Hi Nasrin,

For the second laser on the ellipsometer, order the 561 nm one. If your oxide films all stayed below 1200 nm I would say 532 nm, but you now want to measure up to 1900 nm, and that changes the answer.

At 70° incidence, the 633 nm reading repeats each time the oxide grows by 283 nm. One reading therefore gives a ladder of possible thicknesses. A second colour gives a ladder with a different spacing, and the true thickness is the rung they share. The danger is a wrong rung of one ladder landing close to a wrong rung of the other. Panel (a) shows where the wrong rungs lie, and panel (b) shows the closest approach for each choice of second wavelength. The dotted lines are the four lasers on offer.

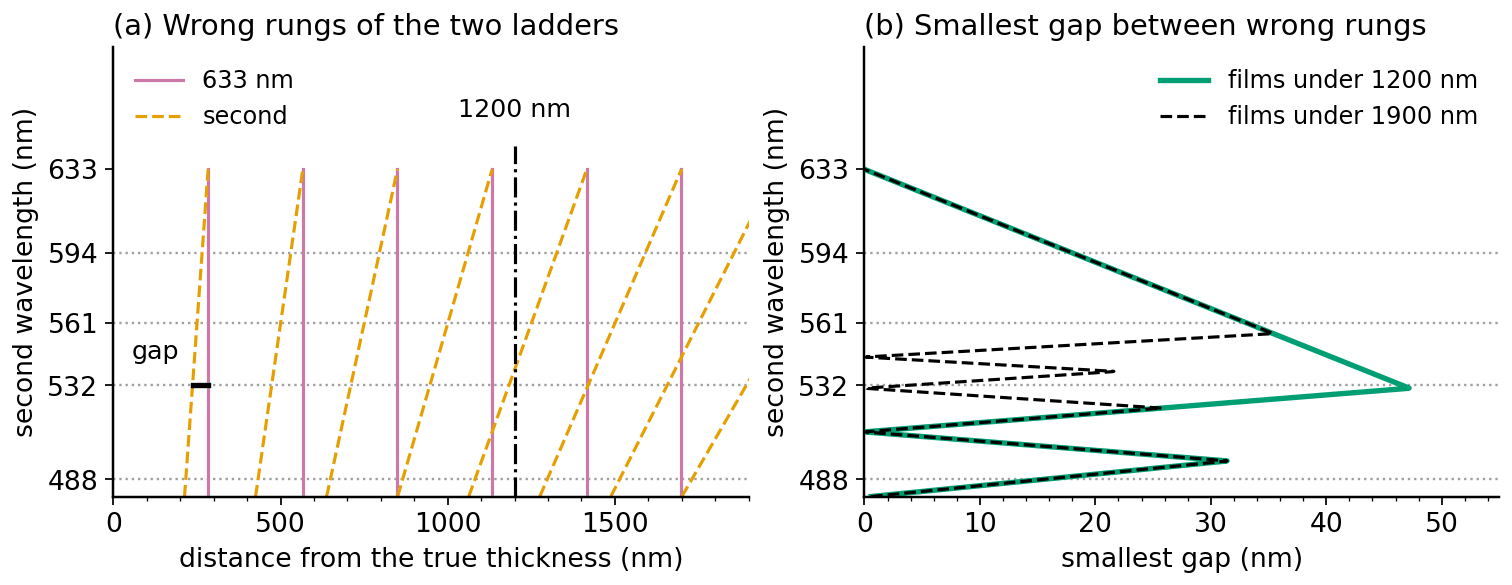

Start with 532 nm in panel (b). For films under 1200 nm it sits almost exactly at the teal tip, the best you can do. On the black dashed curve, the same laser has nearly no gap left.

Panel (a) shows why. Follow the 532 nm dotted line to the right, past the 1200 nm mark, until an orange line meets a pink one. It is the sixth orange rung on the fifth pink rung. When six short steps equal five long ones, each short step is 1/6 of 283 nm shorter, about 47 nm. That is the gap at the teal tip. So the wide gap for thin films and the collision for thick ones come from the same ratio of spacings.

For your range, the collision has to be pushed beyond 1900 nm. Let eight short steps equal seven long ones: the ladders then meet about 7 × 283 ≈ 1980 nm from the true thickness, just out of reach. The price is a smaller first gap, 283/8 ≈ 35 nm. This is the rightmost corner of the dashed curve, and 561 nm lies just above it.

Now read the gap for 561 nm on the dashed curve and halve it. That is how far the two colours may disagree about the true thickness before a wrong pair could match better. Half, because the same error that pulls the true pair apart can also push a wrong pair together.

Is that enough? Here is a deliberately careless case. If you used the same oxide index at 633 and 532 nm, the two readings of a 750 nm film would differ by 4.4 nm. This kind of error grows roughly in proportion to thickness, so at 1900 nm expect about 4.4 × 1900/750 ≈ 11 nm. At 561 nm it should be smaller, since the index has changed less from its 633 nm value. Your halved gap covers even the 11 nm. With 532 nm, the guaranteed margin over the full range would be only about 2 nm.

The 488 and 594 nm lasers would also avoid a full collision, but compare their gaps with the one you just read: you would give up roughly half the margin.

Three things before you sign the order:

- The curves are calculated for a uniform, transparent oxide with rough typical indices. Measure the index of your own oxide at both colours, because the meeting points shift with it.
- The ladder picture needs each reading to fit only one thickness per period. For this oxide on silicon, that was checked numerically at 633 and 532 nm, but not at 561 nm. Run the same check there first.
- In the software, let the list of candidate thicknesses run slightly past 1900 nm, so that a small error can't push the true value off the end. Don't stretch the working range much further, though: the next close approach is waiting near 1980 nm.

Best wishes,
Tomasz